# Loop rules for valence-bond overlaps and spin correlations

## Premises and conventions

I take $N$ spins one-half, with $N/2$ sites on sublattice $A$ and $N/2$ on sublattice $B$. Spin operators are in units of $\hbar$, so $S^z=\pm\tfrac12$. A covering $V$ pairs each $A$ site with one $B$ site, and each $B$ site is used once. Every bond is oriented from $A$ to $B$:

$$
|a,b\rangle=\frac{1}{\sqrt2}\left(|\uparrow_a\downarrow_b\rangle-|\downarrow_a\uparrow_b\rangle\right),\qquad
|V\rangle=\prod_{(a,b)\in V}|a,b\rangle .
$$

The trial state is a superposition of all coverings,

$$
|\Psi\rangle=\sum_V w_V|V\rangle,\qquad w_V=\prod_{(a,b)\in V}h(r_{ab}),\qquad h(r)=r^{-\kappa}>0,
$$

where $r$ is measured in lattice spacings. I want the overlap $\langle V|V'\rangle$, the matrix elements of $\mathbf S_i\cdot\mathbf S_j$, and from them a sampling scheme for $|\Psi\rangle$ with nonnegative weights.

## Step 1: a covering in the $S^z$ basis

Let $\sigma$ be a configuration of up and down spins. I call $\sigma$ compatible with $V$ if the two spins on every bond of $V$ are antiparallel. When I multiply out the product of singlets, each compatible $\sigma$ appears once, and no other configuration appears.

Each of the $N/2$ bonds contributes a factor $2^{-1/2}$. It also contributes a minus sign exactly when its $A$ spin is down. With $n_A^\downarrow(\sigma)$ the number of down spins on $A$,

$$
|V\rangle=2^{-N/4}\sum_{\sigma\sim V}(-1)^{n_A^\downarrow(\sigma)}|\sigma\rangle .
$$

The sign depends on $\sigma$ but not on $V$. This is what the common orientation from $A$ to $B$ buys me, and the next steps rest on it.

## Step 2: the overlap counts loops

The basis states are orthonormal, so a configuration contributes to $\langle V|V'\rangle$ if it is compatible with both coverings. Its two equal signs multiply to $+1$:

$$
\langle V|V'\rangle=2^{-N/2}\,\#\{\sigma:\sigma\sim V\ \text{and}\ \sigma\sim V'\}.
$$

To count these configurations I draw the bonds of $V$ and $V'$ on the same sites. Every site then has one bond from $V$ and one from $V'$, so the drawing splits into disjoint closed loops on which the two kinds of bond alternate. A bond present in both coverings is a loop of two sites.

Each bond joins $A$ to $B$, and compatibility makes neighbours along a loop antiparallel. Once one spin of a loop is chosen, all its others follow, and no contradiction arises because the loop has an even number of sites. Each loop therefore has two allowed states: $A$ up with $B$ down, or the reverse. Different loops are independent, which gives $2^{N_{\rm loops}}$ configurations and

$$
\boxed{\langle V|V'\rangle=2^{N_{\rm loops}-N/2}} .
$$

For $V=V'$ there are $N/2$ loops and the overlap is 1, as the normalization of the singlets requires.

## Step 3: the spin correlation

I start with the $z$ components, which are diagonal in this basis. The same cancellation of signs gives

$$
\langle V|S_i^zS_j^z|V'\rangle=2^{-N/2}\sum_{\sigma\sim V,V'}S_i^z(\sigma)S_j^z(\sigma).
$$

There are two cases.

- **Different loops.** I reverse all spins of the loop through $i$ and leave the others alone. This pairs the allowed configurations so that the two members of each pair have opposite values of $S_i^zS_j^z$. The sum is zero.
- **The same loop.** In both states of the loop, spins on equal sublattices are parallel and spins on opposite sublattices are antiparallel. Every term equals $\epsilon_{ij}/4$, where $\epsilon_{ij}=+1$ for equal sublattices and $-1$ for opposite ones.

With $\delta^{\rm loop}_{ij}=1$ if $i$ and $j$ share a loop and 0 otherwise,

$$
\frac{\langle V|S_i^zS_j^z|V'\rangle}{\langle V|V'\rangle}=\frac{\epsilon_{ij}}4\,\delta^{\rm loop}_{ij}.
$$

The other components follow from rotation invariance. For $g\in SU(2)$, the antisymmetric state of two spins obeys

$$
(g\otimes g)|a,b\rangle=(\det g)|a,b\rangle=|a,b\rangle .
$$

Hence the global rotation $\mathcal R=g^{\otimes N}$ leaves every $|V\rangle$ unchanged. I choose $g$ such that $\mathcal R^\dagger S_i^z\mathcal R=S_i^x$ at every site. Then

$$
\langle V|S_i^xS_j^x|V'\rangle
=\langle V|\mathcal R^\dagger S_i^zS_j^z\mathcal R|V'\rangle
=\langle V|S_i^zS_j^z|V'\rangle ,
$$

and another choice of $g$ does the same for $y$. Adding the three equal contributions,

$$
\boxed{\frac{\langle V|\mathbf S_i\cdot\mathbf S_j|V'\rangle}{\langle V|V'\rangle}
=\frac34\,\epsilon_{ij}\,\delta^{\rm loop}_{ij}} .
$$

For $i=j$ this returns $\mathbf S_i^2=\tfrac34$, as it must.

## Step 4: positive amplitudes and the Marshall rule

A state obeys the Marshall rule, in the present convention, if $(-1)^{n_A^\downarrow(\sigma)}\langle\sigma|\Psi\rangle\ge0$ for every $\sigma$. Step 1 gives

$$
(-1)^{n_A^\downarrow(\sigma)}\langle\sigma|\Psi\rangle
=2^{-N/4}\sum_{V\sim\sigma}w_V\ge0 ,
$$

because every $w_V$ is a product of positive amplitudes. So the rule holds.

For total $S^z=0$ the inequality is strict. In that case $n_A^\uparrow+n_B^\uparrow=N/2=n_B^\uparrow+n_B^\downarrow$, hence $n_A^\uparrow=n_B^\downarrow$, and likewise $n_A^\downarrow=n_B^\uparrow$. I can pair up spins on $A$ with down spins on $B$, and down spins on $A$ with up spins on $B$. At least one compatible covering exists, and its weight is positive.

## Step 5: sampling without signs

Inserting the expansion of $|\Psi\rangle$ twice and using both loop rules, I find

$$
\frac{\langle\Psi|\mathbf S_i\cdot\mathbf S_j|\Psi\rangle}{\langle\Psi|\Psi\rangle}
=\sum_{V,V'}P(V,V')\,\frac34\epsilon_{ij}\delta^{\rm loop}_{ij},\qquad
P(V,V')=\frac{w_Vw_{V'}2^{N_{\rm loops}}}{\sum_{U,U'}w_Uw_{U'}2^{N_{\rm loops}(U,U')}} .
$$

The common factor $2^{-N/2}$ has cancelled. $P$ is positive and sums to one, so it is a probability distribution over pairs of coverings.

A Metropolis move picks one of the two coverings and two of its bonds, $(a,b)$ and $(c,d)$, uniformly. It proposes $(a,d)$ and $(c,b)$ instead. The reverse proposal is equally probable, so I accept with probability $\min(1,\rho)$, where

$$
\rho=\left(\frac{r_{ab}\,r_{cd}}{r_{ad}\,r_{cb}}\right)^{\kappa}2^{\Delta N_{\rm loops}} .
$$

The change in the number of loops is $\pm1$. To see this, I traverse the loops so that bonds of the modified covering run from $A$ to $B$.

- If both bonds lie on one loop, removing them leaves paths $b\ldots c$ and $d\ldots a$. The new bonds close each path separately, and $\Delta N_{\rm loops}=+1$.
- If they lie on two loops, removing them leaves $b\ldots a$ and $d\ldots c$. The new bonds join these into one loop, and $\Delta N_{\rm loops}=-1$.

Exchanges of two partners generate all permutations, and every $\rho$ is positive, so each pair of coverings can be reached from any other. Time averages of this finite irreducible chain converge to averages over $P$.

## Numerical illustration: a square-lattice patch

I take the Heisenberg antiferromagnet $H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$, $J>0$, on an open patch of the square lattice with three columns and two rows. The sum runs over nearest neighbours. The sites are

$$
a_1=(0,0),\ a_2=(1,1),\ a_3=(2,0);\qquad b_1=(0,1),\ b_2=(1,0),\ b_3=(2,1).
$$

Of the nine $A$–$B$ pairs, seven have $r=1$. The pairs $(a_1,b_3)$ and $(a_3,b_1)$ have $r=\sqrt5$. With $\lambda=h(\sqrt5)=5^{-\kappa/2}$ the six coverings are as follows, where the label lists the partners of $a_1,a_2,a_3$ in order.

| Covering | Parity of permutation | Weight |
|---|---|---|
| 123 | even | $1$ |
| 231 | even | $\lambda$ |
| 312 | even | $\lambda$ |
| 132 | odd | $1$ |
| 213 | odd | $1$ |
| 321 | odd | $\lambda^2$ |

**Norm.** Two identical coverings form three loops and have overlap 1. Two different coverings of equal parity share no bond, form one loop and have overlap $\tfrac14$. Two coverings of opposite parity share one bond, form two loops and have overlap $\tfrac12$. The corresponding sums of weights are

$$
\begin{aligned}
D&=\sum_Vw_V^2=3+2\lambda^2+\lambda^4,\\
U&=\left[(1+2\lambda)^2-(1+2\lambda^2)\right]+\left[(2+\lambda^2)^2-(2+\lambda^4)\right]=2+4\lambda+6\lambda^2,\\
X&=(1+2\lambda)(2+\lambda^2).
\end{aligned}
$$

Here $U$ runs over ordered pairs of different coverings with equal parity. Ordered pairs of opposite parity sum to $2X$, and the overlap $\tfrac12$ turns this into $X$. Therefore

$$
Z=\langle\Psi|\Psi\rangle=D+\frac U4+X .
$$

**Corner correlation.** I need the part $K$ of $Z$ in which $a_1$ and $b_3$ share a loop.

- Identical coverings contribute if they contain the bond $(a_1,b_3)$. These are 312 and 321, with $\lambda^2+\lambda^4$.
- Different coverings of equal parity have a single loop and contribute all of $U/4$.
- For opposite parity, the shared bond must be $(a_1,b_3)$ itself or avoid both sites. The pairs that qualify are 123 with 321, 231 with 321, and 312 with each of the three odd coverings. They give $\lambda^2+\lambda^3+(2\lambda+\lambda^3)$.

Hence

$$
K=\lambda^2+\lambda^4+\frac U4+2\lambda+\lambda^2+2\lambda^3,\qquad
\langle\mathbf S_{a_1}\cdot\mathbf S_{b_3}\rangle=-\frac{3K}{4Z}.
$$

**Energy.** A loop with $n$ sites on each sublattice contains $n^2$ $A$–$B$ pairs, each worth $-\tfrac34$. The sum of $n^2$ over the loops is 3 for three loops, $1+4=5$ for two, and 9 for one. This covers all nine pairs, so I subtract the two at $r=\sqrt5$. They have equal correlations, because exchanging the outer columns maps one onto the other and preserves all distances. The result is

$$
\frac{E}{J}=-\frac{3}{4Z}\left(3D+\frac94U+5X-2K\right).
$$

**Values.** For an assumed exponent $\kappa=2$:

| Quantity | Value |
|---|---|
| $\lambda$ | 0.200 |
| $Z$ | 6.698 |
| Probability $K/Z$ that $a_1$ and $b_3$ share a loop | 0.188 |
| $\langle\mathbf S_{a_1}\cdot\mathbf S_{b_3}\rangle$ | −0.141 |
| $E/J$ | −3.1186 |

Diagonalizing $H$ in the full space of $2^6$ spin configurations gives the ground-state energy $E_0/J=-3.1294$. The trial energy lies above it by $0.011\,J$, in accordance with the variational principle. Every term in $Z$ and $K$ is positive, so the loop average for this patch involves no cancellation of signs.

How close can the trial energy come to the exact ground-state energy when only the exponent $\kappa$ is varied? The plot shows $E/J$ against $\kappa$ for the same patch of three columns and two rows, with $E_0/J$ as a horizontal line. The curve has its minimum near $\kappa=1.35$, where it lies just above the exact value, and it rises on both sides.

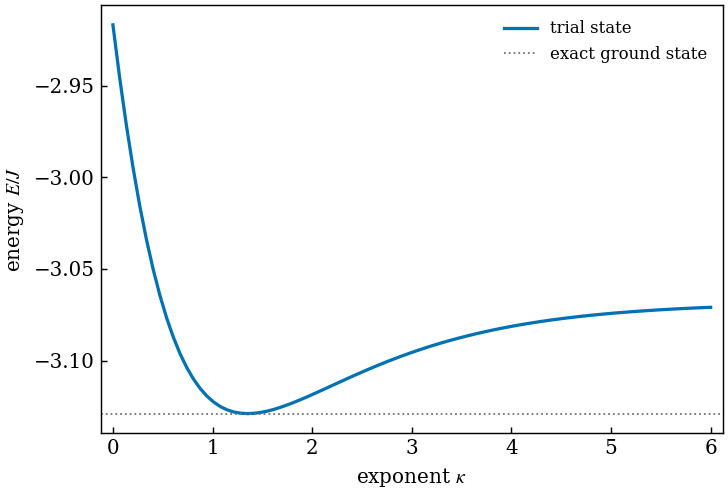

